Late-time dry-out of a disc joint by radial loss of carrier

A.1 Premises and conventions

A thermal paste made of boron nitride particles in a carrier oil fills the gap between two flat solids. The remaining fraction of mobile oil is derived as a function of time from the following premises.

(a) The joint is a disc of radius R and uniform thickness h. Both stay constant, and the particles do not move.

(b) c(r, t) is the mass of mobile oil per unit volume of paste. Oil bound permanently to the particles is not counted in c.

(c) The oil flux follows Fick's law, J = −D ∇c, with an effective diffusivity D that is constant in space, time and concentration. No oil is created or consumed inside the joint.

(d) The two flat faces are impermeable. Oil reaching the rim r = R is removed at once, so c(R, t) = 0 for t > 0.

(e) At t = 0 the oil is uniformly distributed, c = c₀. This condition is understood in the mean-square sense, because a uniform c₀ differs from the zero value imposed at the rim.

The symbols J₀ and J₁ denote Bessel functions of the first kind. The positive zeros of J₀ are j₁ < j₂ < j₃ < …, and ln is the natural logarithm. A prime denotes a derivative with respect to the argument of the function.

A.2 Reduction to a radial problem

Conservation of oil, ∂c/∂t = −∇·J, combined with Fick's law gives

∂c/∂t = D ∇²c.

The solution is unique. Let w be the difference of two solutions with the same data. Multiplying its diffusion equation by w and integrating over the joint volume gives

d/dt ∫ ½w² dV = −D ∫ |∇w|² dV ≤ 0.

The surface terms vanish because w = 0 at the rim and the normal derivative of w is zero on the faces. The integral of w² starts at zero, cannot grow and cannot be negative, so w = 0.

The data depend neither on the polar angle nor on the height in the gap. Rotating a solution therefore gives another solution with the same data, which by uniqueness is the same solution. A solution that depends on r and t alone satisfies the condition on the faces, so finding one settles the whole problem.

Define the scaled variables

x = r/R, τ = Dt/R², u = c/c₀.

The problem becomes

∂u/∂τ = (1/x) ∂/∂x (x ∂u/∂x), 0 < x < 1,
u(1, τ) = 0, u finite at x = 0, u(x, 0) = 1.

No parameter is left in it. Hence u is a function of x and τ alone, and R and D enter through the time unit R²/D.

A.3 Radial modes

Insert the product u = X(x) T(τ) and divide by XT:

T′/T = (xX′)′/(xX) = −λ.

The left side depends on τ and the middle expression on x, so both equal a constant, written −λ. To find its sign, multiply (xX′)′ = −λxX by X and integrate from 0 to 1. Integration by parts gives

λ ∫₀¹ xX² dx = ∫₀¹ x(X′)² dx,

since xXX′ vanishes at both ends. The right side is positive: if it were zero, X would be constant and, by the rim condition, zero. Thus λ > 0, and one may write λ = q² with q > 0.

The radial equation is then

(xX′)′ + q²xX = 0,

which is Bessel's equation of order zero in the variable qx. Its second solution diverges logarithmically at the axis and is excluded by finiteness. The remaining solution is X = J₀(qx), and the rim condition J₀(q) = 0 selects q = jₙ. The modes are therefore

Xₙ(x) = J₀(jₙx), Tₙ(τ) = exp(−jₙ²τ), n = 1, 2, 3, …

The first two zeros are j₁ = 2.4048 and j₂ = 5.5201.

A.4 Three integrals

Orthogonality. Multiply the equation for Xₙ by Xₘ, the equation for Xₘ by Xₙ, and subtract:

d/dx [x(XₘXₙ′ − XₙXₘ′)] = (jₘ² − jₙ²) xXₘXₙ.

The bracket vanishes at x = 0 because of the factor x, and at x = 1 because both modes vanish there. Integration gives, for m ≠ n,

∫₀¹ xXₘXₙ dx = 0.

Normalisation. Multiply (xXₙ′)′ + jₙ²xXₙ = 0 by 2xXₙ′:

d/dx [(xXₙ′)²] + jₙ²x² d/dx (Xₙ²) = 0.

Integrate from 0 to 1, treating the second term by parts. Its end-point contribution vanishes since Xₙ(1) = 0, so

[Xₙ′(1)]² = 2jₙ² ∫₀¹ xXₙ² dx.

From J₀′ = −J₁ follows Xₙ′(1) = −jₙJ₁(jₙ), and therefore

∫₀¹ xXₙ² dx = ½ J₁(jₙ)².

Mode content. Integrating the radial equation itself gives Xₙ′(1) = −jₙ² ∫₀¹ xXₙ dx, so

∫₀¹ xXₙ dx = J₁(jₙ)/jₙ.

A.5 Concentration and remaining fraction

By the Fourier–Bessel theorem the modes are complete for functions that are square-integrable on 0 < x < 1 with weight x. The initial value 1 belongs to this class. Write 1 = Σ AₙJ₀(jₙx), multiply by xJ₀(jₙx) and integrate. Orthogonality isolates one coefficient:

Aₙ = [J₁(jₙ)/jₙ] / [½J₁(jₙ)²] = 2/[jₙJ₁(jₙ)].

The concentration is consequently

u(x, τ) = Σ 2J₀(jₙx) exp(−jₙ²τ) / [jₙJ₁(jₙ)],

with the sum over n = 1, 2, 3, …. As n grows, jₙJ₁(jₙ)² tends to 2/π, so the coefficients Aₙ tend to zero. The exponential factors then make the series and its term-by-term derivatives converge uniformly for τ at or above any fixed positive value. The sum therefore satisfies the diffusion equation and the rim condition, and it approaches the initial value in the mean-square sense.

The oil mass in the joint is M(t) = 2πh ∫₀ᴿ c r dr, and initially M₀ = πR²hc₀. Their ratio is the remaining fraction f:

f(τ) = M/M₀ = 2 ∫₀¹ xu dx.

The thickness h has cancelled. Inserting the series and the mode content gives

f(τ) = Σ 2 · {2/[jₙJ₁(jₙ)]} · [J₁(jₙ)/jₙ] · exp(−jₙ²τ)
= Σ (4/jₙ²) exp(−jₙ²τ).

Parseval's relation for the initial value fixes the sum of the weights:

½ = ∫₀¹ x dx = Σ Aₙ² · ½J₁(jₙ)² = Σ 2/jₙ².

Hence Σ 4/jₙ² = 1, and f(0) = 1 as required.

A.6 Late-time law and its error

Separate the first term from the rest:

f(τ) = (4/j₁²) exp(−j₁²τ) [1 + ρ(τ)],

ρ(τ) = Σₙ≥₂ (j₁²/jₙ²) exp[−(jₙ² − j₁²)τ].

Every term of ρ is positive. For n ≥ 2 each exponential is at most exp[−(j₂² − j₁²)τ]. The sum rule gives Σₙ≥₂ 1/jₙ² = ¼ − 1/j₁², so

0 < ρ(τ) ≤ B(τ), B(τ) = (j₁²/4 − 1) exp[−(j₂² − j₁²)τ].

Since B tends to zero as τ grows, the late-time remaining fraction is

M(t)/M₀ ≃ (4/j₁²) exp(−j₁²Dt/R²),

where ≃ means that the ratio of the two sides tends to 1. Numerically, 4/j₁² = 0.6917 and j₁² = 5.783.

The prefactor is smaller than 1 because it is the share of the initial oil carried by the slowest mode. The other modes carry the share 1 − 4/j₁² = 0.3083, and they decay faster.

The bound B turns "late" into a condition on time. The relative excess ρ is at most a chosen tolerance ε, smaller than j₁²/4 − 1, once

Dt/R² ≥ ln[(j₁²/4 − 1)/ε] / (j₂² − j₁²).

For ε = 0.01 the right side is 0.154.

The plot below shows the remaining fraction from the first five terms of the series, together with the late-time law, as functions of τ = Dt/R². The series starts above the late-time law and closes in on it before the marked time, from which the bound guarantees a relative excess of at most ε = 0.01.

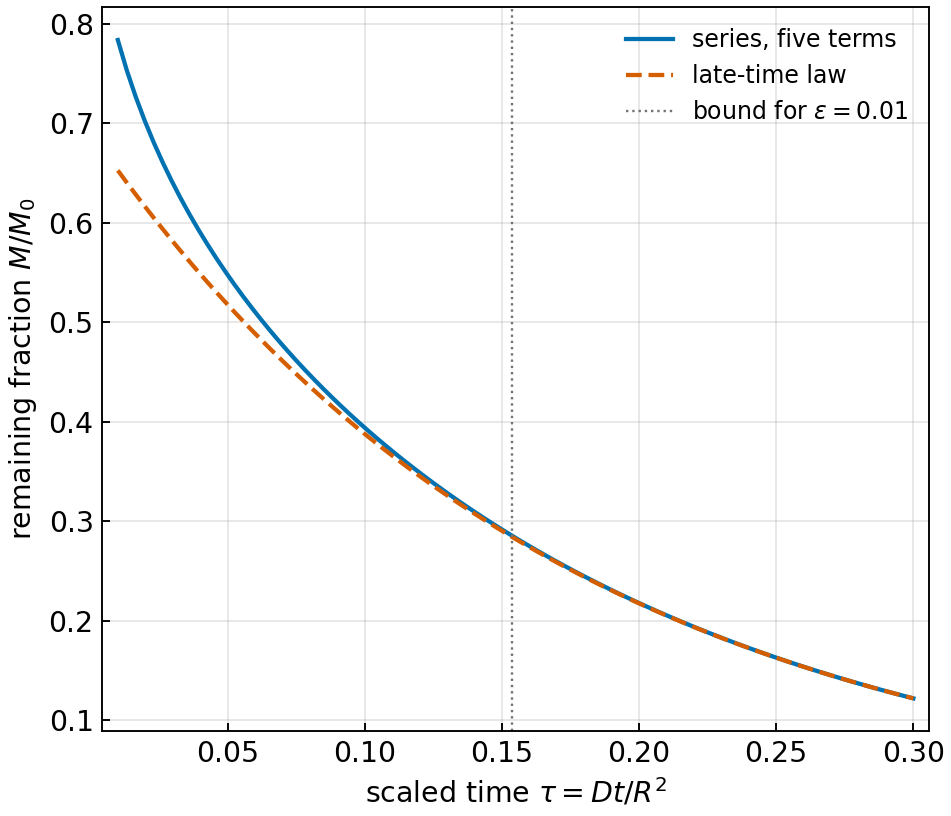

The same limit fixes the shape of the concentration profile. When the first mode dominates, u ≃ A₁J₀(j₁x) exp(−j₁²τ). On the axis J₀(0) = 1, so the ratio of the axial concentration to the mean concentration tends to

u(0, τ)/f(τ) → A₁j₁²/4 = j₁/[2J₁(j₁)] = 2.316.

The oil left at late times is thus more concentrated on the axis than on average, while the rim stays at zero.

A.7 Service time

Let service end when the remaining fraction reaches a prescribed value f*, with 0 < f* < 1. Each term of f decreases with τ, and the sum rule makes the series converge uniformly for τ ≥ 0. Thus f falls continuously and strictly from 1 towards 0 and takes the value f* at one scaled time τ*. In physical units

t* = τ*(f*) R²/D.

The scaling with R²/D therefore holds for every fixed f*, including values reached before the first mode dominates. At equal D and f*, doubling the radius multiplies the service time by 4.

For f* < 4/j₁² the late-time law gives an explicit estimate. Setting its right side equal to f* yields

τ₁ = (1/j₁²) ln[4/(j₁²f*)], t₁ = τ₁R²/D.

To bound the error, take the logarithm of the full relation f(τ*) = f*:

τ* − τ₁ = (1/j₁²) ln[1 + ρ(τ*)].

The right side is positive, so τ* > τ₁ and the estimate is slightly early or, for larger f*, noticeably so according to the size of ρ. Using ln(1 + ρ) ≤ ρ ≤ B and the fact that B decreases with time gives

0 < t* − t₁ ≤ (R²/D) B(τ₁)/j₁².

This bound can be evaluated without solving for t*.

A.8 Illustration: oil bleed from a boron nitride paste

Consider a model disc joint of radius R = 10 mm filled with boron nitride paste. The effective oil diffusivity is assumed to be D = 5 × 10⁻¹² m²/s, and the end of service is assumed to occur at f* = 0.2. The results below belong to this model joint.

First, the diffusion time unit is

R²/D = 2.00 × 10⁷ s = 231 days of 86400 s each.

Second, the late-time law gives the scaled service time

τ₁ = (1/j₁²) ln[4/(j₁²f*)] = 0.2145.

This exceeds the value 0.154 found above for a tolerance of 0.01, so the late-time law meets that tolerance here. In physical units

t₁ = τ₁R²/D = 4.29 × 10⁶ s = 49.664 days.

Third, the error bound places the service time of the full series later than t₁ by at most 0.089 days. Solving f(τ) = f* with the first five terms of the series gives 49.702 days. At τ₁ the omitted terms together contribute less than exp(−j₅²τ₁) = 1.7 × 10⁻²¹ to f, because their weights sum to less than 1 and their exponents are larger than j₅²τ₁.

At t₁ the first mode gives an axial concentration of 0.463 c₀, although the mean has fallen to 0.2 c₀. With the same D and f*, a joint of twice the radius has the late-time estimate 4t₁ = 199 days.